# Vacancy charge states from Si–Ge interdiffusion: an inverse problem

Donors raise the Fermi level, a higher Fermi level raises the equilibrium concentration of negatively charged vacancies, and more vacancies mix Si and Ge faster. On this page we derive that dependence, invert it to obtain the contributions of three vacancy charge states from annealing data, and carry the errors of the data through to the result. The system is arsenic-doped $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ with mean Ge fraction $x$ = 0.2, annealed at 850 °C, with net donor densities $N$ up to 1.0 × 10²⁰ cm⁻³.

## The forward model

Everything below holds under five premises.

1. Interdiffusion proceeds through the vacancies $V^0$, $V^-$ and $V^{2-}$. The state with $j$ extra electrons adds $d_j[V^{j-}]$ to the interdiffusion coefficient $D$. Brackets denote concentration, and the transport factor $d_j$ is independent of doping.
2. The vacancies are dilute and in local equilibrium with their sources and sinks and with the electrons. The concentration $[V^0]$ is independent of doping.
3. Electrons and holes, of densities $n$ and $p$, obey Boltzmann statistics, so that $np=n_i^2$ with $n_i$ the intrinsic density. Doping shifts neither the band edges nor the vacancy levels.
4. The dopant is fully ionised, uniform and constant during the anneal. The material is neutral, and the charge on the vacancies is left out of the balance: $n-p=N$.
5. The composition varies by a small amount about its mean, and $D$ and $n_i$ are taken at the mean composition.

Let $E_1$ and $E_2$ be the $(0/-)$ and $(-/2-)$ levels of the vacancy, defined as free energies so that they include the degeneracy factors. Equilibrium with electrons at the Fermi level $E_F$ and temperature $T$ gives

$$\frac{[V^-]}{[V^0]}=e^{(E_F-E_1)/k_BT},\qquad \frac{[V^{2-}]}{[V^0]}=e^{(2E_F-E_1-E_2)/k_BT}.$$

Define $r=e^{(E_F-E_i)/k_BT}$, where $E_i$ is the intrinsic Fermi level. Each concentration $[V^{j-}]$ is then its intrinsic value times $r^j$, and premise 1 makes $D$ a quadratic in $r$:

$$D=c_0+c_1r+c_2r^2. \tag{1}$$

Here $c_j$ is the contribution of state $j$ in intrinsic material. Dividing by the intrinsic coefficient $D_i=c_0+c_1+c_2$ gives the enhancement

$$\eta=\frac{D}{D_i}=\frac{1+br+gr^2}{1+b+g}, \tag{2}$$

with the intrinsic contribution ratios

$$b=\frac{c_1}{c_0}=\frac{d_1}{d_0}e^{(E_i-E_1)/k_BT},\qquad g=\frac{c_2}{c_0}=\frac{d_2}{d_0}e^{(2E_i-E_1-E_2)/k_BT}.$$

Transport factors and level positions enter Eq. (2) through these two products, so data at one temperature determine $b$ and $g$ without separating their factors.

By premise 3, $n=n_ir$ and $p=n_i/r$. Neutrality becomes $r-1/r=N/n_i$, whose positive root is

$$r=\frac{n}{n_i}=\frac{N}{2n_i}+\sqrt{1+\left(\frac{N}{2n_i}\right)^2}. \tag{3}$$

We will also need the share $f_j$ of $D$ that each state carries, and the logarithmic slope $m$ of Eq. (1):

$$f_j=\frac{c_jr^j}{D},\qquad m=\frac{d\ln D}{d\ln r}=f_1+2f_2. \tag{4}$$

## The data and the task

The following values are made for the exercise and rounded as data are. Four superlattices have the same mean composition and the same period $\Lambda$ = 10 nm. Each is annealed for a time $t$, and $Y$ is the intensity of its first-order X-ray satellite after the anneal divided by the intensity before it.

| Sample $k$ | $N$ (cm⁻³) | $t$ (s) | $Y$ |
|---|---|---|---|
| 1 | 0 | 7200 | 0.323 |
| 2 | 2.0 × 10¹⁹ | 1800 | 0.291 |
| 3 | 1.0 × 10²⁰ | 150 | 0.299 |
| 4 | 5.0 × 10¹⁹ | 480 | 0.308 |

Each $Y$ has an independent relative standard error $\varepsilon$ = 2 %. For the intrinsic density at the annealing temperature we assume $n_i$ = 5.0 × 10¹⁸ cm⁻³. This is a parameter of the model, and the inferred values are the model's.

**Task.** Find $D_i$, $b$ and $g$ with their errors from samples 1 to 3, and decide which charge state carries most of the interdiffusion in sample 3. Keep sample 4 as a check.

## Step 1: from intensities to diffusion coefficients

Write the fundamental of the composition profile along the growth direction $z$ as $u(t)\cos qz$, with $q=2\pi/\Lambda$. The equation $\partial x/\partial t=D\,\partial^2x/\partial z^2$ gives $u(t)=u(0)e^{-q^2Dt}$. We take the satellite intensity to be proportional to $u^2$, so that $Y=e^{-2q^2Dt}$ and

$$D=\frac{\Lambda^2L}{8\pi^2t},\qquad L=-\ln Y. \tag{5}$$

All errors on this page are propagated to first order. Differentiating Eq. (5) gives $\delta\ln D=-\delta\ln Y/L$, so the relative standard error of $D_k$ is $\varepsilon_k=\varepsilon/L_k$. Equations (3) and (5) turn the data into the following table.

| $k$ | $r_k$ | $D_k$ (cm²/s) | $\varepsilon_k$ (%) |
|---|---|---|---|
| 1 | 1 | 1.99 × 10⁻¹⁸ | 1.77 |
| 2 | 4.24 | 8.69 × 10⁻¹⁸ | 1.62 |
| 3 | 20.0 | 1.02 × 10⁻¹⁶ | 1.66 |
| 4 | 10.1 | 3.11 × 10⁻¹⁷ | 1.70 |

Sample 1 is intrinsic, so $D_i=D_1$. In sample 3 the Fermi level lies $k_BT\ln r_3$ = 0.290 eV above $E_i$, and the enhancement is $\eta=D_3/D_1$ = 51.3. The decay time $1/(q^2D)$ of the modulation falls from 1.27 × 10⁴ s in sample 1 to 248 s in sample 3.

## Step 2: from diffusion coefficients to charge states

Three points with distinct $r_k$ determine one quadratic. For each $k$ among 1, 2, 3, let $k'$ and $k''$ be the other two indices. Lagrange's interpolation formula reads

$$D(r)=\sum_{k=1}^3\ell_k(r)D_k,\qquad \ell_k(r)=\frac{(r-r_{k'})(r-r_{k''})}{P_k}, \tag{6}$$

where $P_k=(r_k-r_{k'})(r_k-r_{k''})$. Collecting powers of $r$ and comparing with Eq. (1) gives $c_j=\sum_kA_{jk}D_k$, with

$$A_{0k}=\frac{r_{k'}r_{k''}}{P_k},\qquad A_{1k}=-\frac{r_{k'}+r_{k''}}{P_k},\qquad A_{2k}=\frac{1}{P_k}. \tag{7}$$

The resulting contributions and shares are:

| State | $c_j$ (cm²/s) | $f_j$ in sample 1 (%) | $f_j$ in sample 3 (%) |
|---|---|---|---|
| $V^0$ | 7.69 × 10⁻¹⁹ | 38.7 | 0.755 |
| $V^-$ | 1.02 × 10⁻¹⁸ | 51.2 | 20.0 |
| $V^{2-}$ | 2.01 × 10⁻¹⁹ | 10.1 | 79.2 |

All three $c_j$ are positive, as contributions to $D$ have to be, although Eq. (7) does not impose this. Their ratios are $b$ = 1.32 and $g$ = 0.261. The doubly negative vacancy has the smallest share in the intrinsic sample and more than half of the total in sample 3.

## Step 3: how the intensity errors carry through

At fixed $r_k$ the $c_j$ are linear in the $D_k$, so

$$\delta\ln c_j=\sum_kS_{jk}\,\delta\ln D_k,\qquad S_{jk}=\frac{A_{jk}D_k}{c_j}. \tag{8}$$

Independent errors add in quadrature, and the relative standard error of $c_j$ is $\left(\sum_kS_{jk}^2\varepsilon_k^2\right)^{1/2}$.

| Coefficient | $S_{j1}$ | $S_{j2}$ | $S_{j3}$ | Relative error (%) |
|---|---|---|---|---|
| $c_0$ | 3.56 | −4.42 | 1.86 | 10.0 |
| $c_1$ | −0.769 | 3.51 | −1.74 | 6.52 |
| $c_2$ | 0.161 | −0.845 | 1.68 | 3.12 |

The neutral contribution has the largest relative error. It is the value of the quadratic at $r=0$, outside the sampled range, and it arises as a sum of three terms of alternating sign, each larger in magnitude than the sum.

Since $\ln b=\ln c_1-\ln c_0$ and $\ln g=\ln c_2-\ln c_0$, the sensitivities of the two ratios to $\ln D_k$ are $B_k=S_{1k}-S_{0k}$ and $G_k=S_{2k}-S_{0k}$. Their relative standard errors $s_b$, $s_g$ and their correlation coefficient $\rho$ follow:

$$s_b^2=\sum_kB_k^2\varepsilon_k^2,\qquad s_g^2=\sum_kG_k^2\varepsilon_k^2,\qquad \rho\,s_bs_g=\sum_kB_kG_k\varepsilon_k^2. \tag{9}$$

This gives **$b$ = 1.32 ± 0.21 and $g$ = 0.261 ± 0.022, with $\rho$ = 0.91**. Sample 2 supplies 64 % of the variance of $b$, so it is the measurement to repeat first if $b$ is the aim.

Each row of $S$ sums to one, because $\sum_kA_{jk}D_k=c_j$. Hence $\sum_kB_k=\sum_kG_k=0$. A wrong period $\Lambda$, or a wrong factor common to all annealing times, rescales $D_i$ and leaves $b$ and $g$ unchanged.

Keep $\rho$ whenever you use $b$ and $g$ in a prediction. Differentiating Eq. (2) gives $\delta\ln\eta=\Delta_1\,\delta\ln b+\Delta_2\,\delta\ln g$, with $\Delta_j=f_j(r)-f_j(1)$. The relative error of the enhancement is therefore given by

$$s_\eta^2=\Delta_1^2s_b^2+\Delta_2^2s_g^2+2\rho\,\Delta_1\Delta_2s_bs_g. \tag{10}$$

For sample 3, $\Delta_1$ = −0.312 and $\Delta_2$ = 0.691, so the cross term is negative and $s_\eta$ = 2.4 %. This equals $(\varepsilon_1^2+\varepsilon_3^2)^{1/2}$, the error of the directly measured ratio $D_3/D_1$. Dropping the cross term would give 7.7 %.

The share $f_2=c_2r_3^2/D_3$ in sample 3 has the sensitivities $S_{21}$, $S_{22}$ and $S_{23}-1$. Adding their contributions in quadrature gives $f_2$ = 0.792 ± 0.014.

## Step 4: the check against sample 4

Equation (6) predicts $D(r_4)$ = 3.15 × 10⁻¹⁷ cm²/s, against $D_4$ = 3.11 × 10⁻¹⁷ cm²/s from the data. Sample 4 took no part in the inversion, so the two errors are independent, and the variance of the difference is

$$\sigma^2=\varepsilon_4^2D_4^2+\sum_{k=1}^3\ell_k(r_4)^2\varepsilon_k^2D_k^2. \tag{11}$$

The normalised difference is $[D_4-D(r_4)]/\sigma$ = -0.71. The fourth sample agrees with the quadratic to within one standard error.

The ratio $r=n/n_i$ runs along the horizontal axis of the figure, which shows $D$ from Eq. (1) and its three terms at 850 °C, with the $c_j$ obtained for $n_i$ = 5.0 × 10¹⁸ cm⁻³. The total passes through samples 1 to 3 by construction, and sample 4 tests it in the gap between samples 2 and 3. The $V^-$ term is the largest in samples 1 and 2, but the $V^{2-}$ term overtakes it at $r=b/g$ = 5.1 and carries most of $D$ in samples 3 and 4.

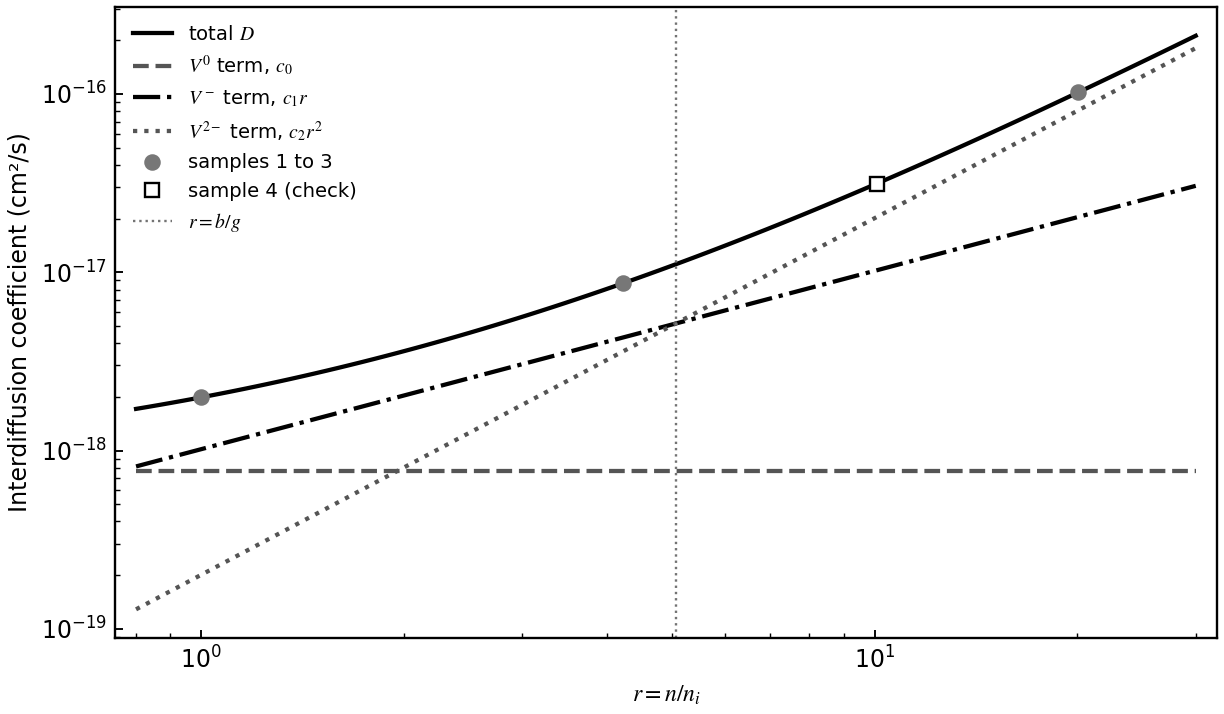

## Step 5: errors in the donor and intrinsic densities

The densities $N_k$ and $n_i$ enter through $r_k$. Vary the condition $D_k=\sum_jc_jr_k^j$ at fixed $D_k$ and use Eq. (4):

$$\sum_jr_k^j\,\delta c_j=-m_kD_k\,\delta\ln r_k.$$

An error in $r_k$ thus acts on the coefficients like an error $\delta\ln D_k=-m_k\,\delta\ln r_k$ in the data. Differentiating $r-1/r=N/n_i$ gives

$$\delta\ln r=w\,(\delta\ln N-\delta\ln n_i),\qquad w=\frac{r^2-1}{r^2+1}.$$

The undoped sample has $r_1=1$ for any $n_i$ and drops out. Equation (8) then yields

$$\delta\ln c_j=\sum_{k=2}^3S_{jk}\,m_kw_k\,(\delta\ln n_i-\delta\ln N_k). \tag{12}$$

The same formula holds for $\ln b$ and $\ln g$ with $B_k$ and $G_k$ in place of $S_{jk}$. For the donor density of sample 3 it gives $\partial\ln b/\partial\ln N_3$ = 6.4. An error of 2.5 % in $N_3$ therefore moves $b$ by as much as its standard error from Step 3.

For the intrinsic density, the logarithmic derivatives of $c_0$, $c_1$ and $c_2$ are -1.94, 1.07 and 1.99. Since $c_1$ and $c_2$ rise with $n_i$ while $D_i$ is fixed, the remainder $c_0=D_i-c_1-c_2$ falls, which steepens the rise of both ratios: $\partial\ln b/\partial\ln n_i$ = 3.01 and $\partial\ln g/\partial\ln n_i$ = 3.93.

Repeating the whole inversion with $n_i$ lowered and raised by 10 % shows the effect without linearisation.

| $n_i$ (cm⁻³) | $b$ | $g$ | $f_2$ in sample 3 | Predicted $D(r_4)$ (cm²/s) |
|---|---|---|---|---|
| 4.50 × 10¹⁸ | 0.991 | 0.178 | 0.793 | 3.15 × 10⁻¹⁷ |
| 5.00 × 10¹⁸ | 1.32 | 0.261 | 0.792 | 3.15 × 10⁻¹⁷ |
| 5.50 × 10¹⁸ | 1.82 | 0.393 | 0.792 | 3.15 × 10⁻¹⁷ |

In both directions $b$ and $g$ move by more than their standard errors. The prediction for sample 4 moves by less than a tenth of $\sigma$, so the check in Step 4 does not choose among these values of $n_i$. Report $b$ and $g$ together with their correlation and with the $n_i$ that was used.

The coefficient $D_i$ and the enhancement of sample 3 come from Eq. (5) and do not involve $n_i$. The share $f_2$ moves by less than a tenth of its standard error across the table. For each of the three intrinsic densities, the model therefore attributes about 79 % of the interdiffusion at $N$ = 1.0 × 10²⁰ cm⁻³ to doubly negative vacancies, with $D/D_i$ = 51.3 ± 1.2.